Response of the slowest relaxation rate to barriers, wells and temperature

1. Statement

A system jumps among finitely many states. With W_ji the time-independent rate of jumps from i to j ≠ i, the probabilities obey the master equation

dp_i/dt = Σ_j (W_ij p_j − W_ji p_i).

Two premises are used. Every state can be reached from every other, and the equilibrium distribution π satisfies detailed balance, c_ij = W_ji π_i = W_ij π_j. A pair of states with c_ij > 0 is an edge. Every deviation from π is then a sum of decaying exponentials, and the smallest decay rate λ is the gap.

For a real function f on the states define

D(f) = ½ Σ_i Σ_j W_ji π_i (f_j − f_i)²,
var(f) = Σ_i π_i f_i² − (Σ_i π_i f_i)².

A nonempty proper subset A of the states has the weight π(A) = Σ_(i∈A) π_i and the equilibrium outflow Q(A) = Σ_(i∈A) Σ_(j∉A) c_ij. Its cut rate is U(A) = Q(A)/[π(A)(1 − π(A))]. The bottleneck ratio Φ is the minimum of Q(A)/π(A) over sets with π(A) ≤ ½. The escape rate of state i is q_i = Σ_j W_ji, and q_max is the largest of these.

Variational principle. Over nonconstant f,

λ = min D(f)/var(f), and hence λ ≤ U(A) for every A.  (1)

Cheeger bounds.

Φ²/(2q_max) ≤ λ ≤ 2Φ.  (2)

Approach to equilibrium. After a start in state x, the total variation distance d_x(t) = ½ Σ_i |p_i(t) − π_i| obeys

d_x(t) ≤ ½ √[(1 − π_x)/π_x] exp(−λt).  (3)

Chains. If the edges form a chain 1–2–…–n and U_k = U({1, …, k}), then

V ≤ λ ≤ min U_k, where 1/V = Σ_(k=1…n−1) 1/U_k.  (4)

Response. Give state i a well energy E_i and each edge a saddle energy B_ij = B_ji. With β = 1/(k_B T) and one constant prefactor ν, let

W_ji = ν exp[−β(B_ij − E_i)].  (5)

Detailed balance then holds with π_i = exp(−βE_i)/Z, where Z = Σ_i exp(−βE_i), and the following sign rule applies. Lowering one saddle by δ > 0 multiplies λ by a factor between 1 and exp(βδ). Deepening one well by δ, at fixed saddles, multiplies it by a factor between exp(−βδ) and 1. Adding an edge cannot lower λ.

If the gap is nondegenerate, let φ be the minimiser of (1) with mean 0 and variance 1. The edge weights w_ij = c_ij (φ_j − φ_i)²/λ and the state weights v_i = π_i φ_i² each sum to 1, and

∂ln λ/∂B_ij = −βw_ij,  ∂ln λ/∂E_i = βv_i,  (6)

E_a = −∂ln λ/∂β = Σ_edges w_ij B_ij − Σ_i v_i E_i.  (7)

2. The question

A model defect in a gate oxide has four configurations of one charge state, joined in a chain 1–2–3–4 with the rates (5). The following energies and prefactor are assumed, and all results are those of the model.

Wells: E₁ = 0, E₂ = 0.04 eV, E₃ = 0.12 eV, E₄ = 0.08 eV.
Saddles: B₁₂ = 0.80 eV, B₂₃ = 1.00 eV, B₃₄ = 0.85 eV.
Prefactor: ν = 10¹³ s⁻¹.

The reference temperature is 400 K. In which direction, and by what factor, does the gap move under each of these separate changes, with δ = 0.05 eV?

(a) The central saddle B₂₃ is lowered by δ.
(b) The side saddle B₃₄ is lowered by δ.
(c) Well 4 is deepened by δ.
(d) Well 1 is deepened by δ.
(e) The temperature is raised to 420 K.
(f) A new edge 1–4 opens, with a saddle as high as B₂₃.
(g) The central saddle is lowered by 0.30 eV.

A prime marks a value after the change.

3. Answer by reasoning

The highest saddle divides the chain into a heavy basin R = {1, 2} and a light basin S = {3, 4}, with π(R) = 0.911 and π(S) = 0.0894. Let Z_R and Z_S be the sums of exp(−βE_i) over each basin. Since Q(S) = ν exp(−βB₂₃)/Z, the cut between the basins has the rate

U₂ = ν exp(−βB₂₃) (1/Z_R + 1/Z_S).  (8)

The three cut rates of the chain are U₁ = 2720 s⁻¹, U₂ = 21.4 s⁻¹ and U₃ = 2130 s⁻¹. By (4) the gap lies between V = 21.0 s⁻¹ and U₂, so U₂ exceeds it by at most 1.8 percent. We therefore estimate λ′/λ by U₂′/U₂.

This amounts to replacing φ by a step function, constant on each basin. The step puts the whole edge weight on 2–3. Its state weights are v_i = π(R)π_i/π(S) in S and v_i = π(S)π_i/π(R) in R. The light basin thus carries the large share π(R) of the response to well energies.

(a) The gap rises. By (8) the estimated factor is exp(βδ) = 4.27, which is also the ceiling set by the sign rule.

(b) The gap cannot fall, but its upper bound U₂ does not contain B₃₄. The rise is therefore at most 1.8 percent, although both rates across this edge grow by the factor 4.27.

(c) The gap falls, and strongly, because the step gives v₄ ≈ 0.693. The sum Z_S grows from 0.129 to 0.450, and (8) gives the factor 0.351.

(d) The gap falls, but weakly, because v₁ ≈ 0.0681. The change affects the smaller term 1/Z_R of (8), and the factor is 0.936. However deep well 1 becomes, U₂′/U₂ stays above the reference value of π(R).

(e) Every saddle lies above every well, so the difference of averages in (7) is positive and the gap rises. The step weights give E_a ≈ 0.918 eV and the factor exp[E_a(β − β′)] ≈ 3.55.

(f) The gap cannot fall. The new edge doubles Q(S) and leaves the weights of the basins unchanged, so the cut rate U₂ = U(S) doubles. The estimated factor is 2.

(g) Equation (8) alone would give the factor 6020. But U₁ and U₃ do not contain B₂₃, and they now lie below U₂′. Applying (4) before and after the change confines the factor between V′/U₂ = 55.3 and U₃/V = 101. The response saturates because the side saddles now limit the gap.

4. Answer by calculation

For each case λ is found by diagonalising the four-state master equation, and Φ by comparing all seven divisions of the states into two sets. The last three columns are in s⁻¹.

Case | U₂′/U₂ | λ′/λ | Φ²/(2q_max) | λ | 2Φ
reference | 1 | 1 | 0.0296 | 21.2 | 39.0
(a) | 4.27 | 4.14 | 0.517 | 87.9 | 166
(b) | 1 | 1.006 | 0.00701 | 21.3 | 39.0
(c) | 0.351 | 0.349 | 0.00244 | 7.41 | 11.2
(d) | 0.936 | 0.935 | 0.0296 | 19.9 | 39.0
(e) | 3.55 | 3.55 | 0.133 | 75.3 | 137
(f) | 2 | 2.01 | 0.118 | 42.7 | 78.0
(g) | 6020 | 78.5 | 3.55 | 1670 | 3760

Every predicted sign is confirmed, and (2) holds in every row. In (a) to (f) the largest error of the estimated factor is 3.0 percent, and S is the set that determines Φ. In (g) the factor lies inside the predicted interval, and the set that determines Φ becomes {2, 3, 4}.

The plot below joins cases (a) and (g) by following the gap as the central saddle is lowered by a variable amount δ, at 400 K and with all other energies fixed. At small δ the gap follows the estimate U₂′, which grows as exp(βδ), but U₂′ crosses the side cut rate U₃ at δ = 0.16 eV. Beyond this crossing the gap levels off, staying between V′ and U₃ as (4) requires.

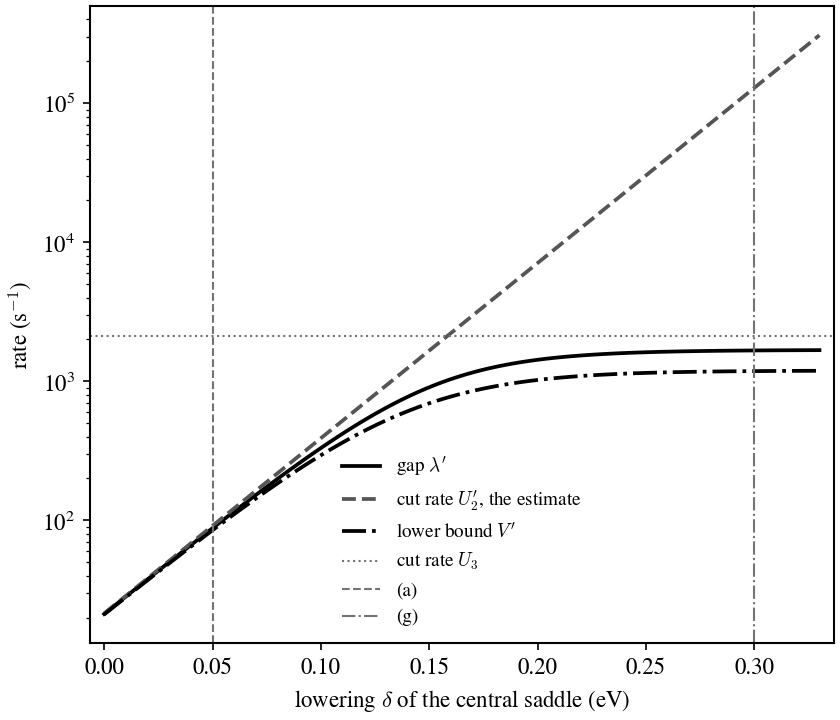

The computed φ of the reference case gives w₂₃ = 0.991, v₄ = 0.697, v₁ = 0.0689 and E_a = 0.916 eV. Each is within 2 percent of its estimate from the step function.

The motion of the Cheeger bounds does not determine the sign of a response. In (b) the lower bound drops by a factor of 4.22, because q_max grows, while the gap rises. In (d) both bounds stay fixed, because neither q_max nor Φ = ν exp(−βB₂₃)/Z_S contains E₁, while the gap falls.

By (3), a defect prepared in configuration 4 is within a distance ε of equilibrium from the time

t_ε = (1/λ) ln(C/ε), with C = ½ √[(1 − π₄)/π₄].

For ε = 0.01 the reference case has C = 1.85 and t_ε = 0.246 s. Change (c) lowers C to 0.896, since the starting state gains equilibrium weight, but the smaller gap outweighs this and t_ε grows to 0.606 s. Solving the master equation up to these two times gives distances of 0.0049 and 0.0083, both below ε.

5. Proofs

Variational principle. Put p_i = π_i h_i. Detailed balance turns the master equation into dh/dt = −Lh, where (Lf)_i = Σ_j W_ji (f_i − f_j). In the scalar product ⟨g, f⟩ = Σ_i π_i g_i f_i, pairing the terms (i, j) and (j, i) gives

⟨g, Lf⟩ = Σ_edges c_ij (g_j − g_i)(f_j − f_i).

So L is self-adjoint and ⟨f, Lf⟩ = D(f) ≥ 0. Since the network is connected, D(f) = 0 forces f to be constant. The eigenvalue 0 is therefore simple, and the others satisfy λ_k ≥ λ > 0.

Expand f in orthonormal eigenfunctions with coefficients b_k. Then var(f) = Σ b_k² and D(f) = Σ λ_k b_k², both sums omitting the constant mode. Their quotient is at least λ, with equality for an eigenfunction φ of the gap. The function equal to 1 on A and 0 elsewhere has D = Q(A) and variance π(A)(1 − π(A)), which completes (1).

Upper Cheeger bound. For the set that determines Φ, 1 − π(A) ≥ ½, so λ ≤ U(A) ≤ 2Φ.

Lower Cheeger bound. The function φ has mean zero and takes both signs. Choose its overall sign so that the set where φ > 0 has weight at most ½, and put g = max(φ, 0). On every edge (g_j − g_i)² ≤ (g_j − g_i)(φ_j − φ_i), so

D(g) ≤ ⟨g, Lφ⟩ = λ⟨g, g⟩.

For s > 0 the level set A_s = {i : g_i² > s} has weight at most ½. An edge crosses its boundary when s lies between g_i² and g_j². Integrating over s from 0 to ∞,

J = Σ_edges c_ij |g_i² − g_j²| = ∫ Q(A_s) ds ≥ Φ ∫ π(A_s) ds = Φ⟨g, g⟩.

Factor g_i² − g_j² and apply the Cauchy–Schwarz inequality, together with (g_i + g_j)² ≤ 2(g_i² + g_j²):

J² ≤ D(g) Σ_edges c_ij (g_i + g_j)² ≤ 2D(g) Σ_i π_i q_i g_i² ≤ 2q_max D(g)⟨g, g⟩.

The three displayed relations combine to Φ² ≤ 2q_max λ, which completes (2).

Distance. By the Cauchy–Schwarz inequality, d_x = ½ Σ_i π_i |h_i − 1| ≤ ½ √var(h). Initially h equals 1/π_x at x and 0 elsewhere, so var(h) = (1 − π_x)/π_x. Each nonconstant mode of h decays at least as fast as exp(−λt), so the variance decays at least as fast as exp(−2λt). This gives (3).

Chains. Up to a constant, f is a sum of unit steps at the edges, with amplitudes Δ_k = f_(k+1) − f_k. The step at edge k has variance c_(k,k+1)/U_k. The triangle inequality for √var, followed by the Cauchy–Schwarz inequality, gives

√var(f) ≤ Σ_k |Δ_k| √(c_(k,k+1)/U_k) ≤ √[D(f)/V].

Hence D(f)/var(f) ≥ V for every nonconstant f, and (1) yields (4).

Response. With the rates (5), c_ij = ν exp(−βB_ij)/Z. The variance is the minimum over m of Σ_i π_i (f_i − m)², so Z cancels from (1):

λ = min_f { ν Σ_edges exp(−βB_ij)(f_j − f_i)² / min_m Σ_i exp(−βE_i)(f_i − m)² }.

The saddles enter the numerator and the wells the denominator. For every f, lowering a saddle by δ multiplies the numerator by a factor between 1 and exp(βδ), and deepening a well does the same to the denominator. A new edge adds a nonnegative term to the numerator. These inequalities survive the minimisation over f, which proves the sign rule.

A nondegenerate eigenfunction depends smoothly on the parameters. The quotient is stationary at f = φ and m = 0, so the derivative of ln λ comes from the explicit exponentials alone. Differentiating them with respect to B_ij and E_i gives (6), and differentiating with respect to β gives (7).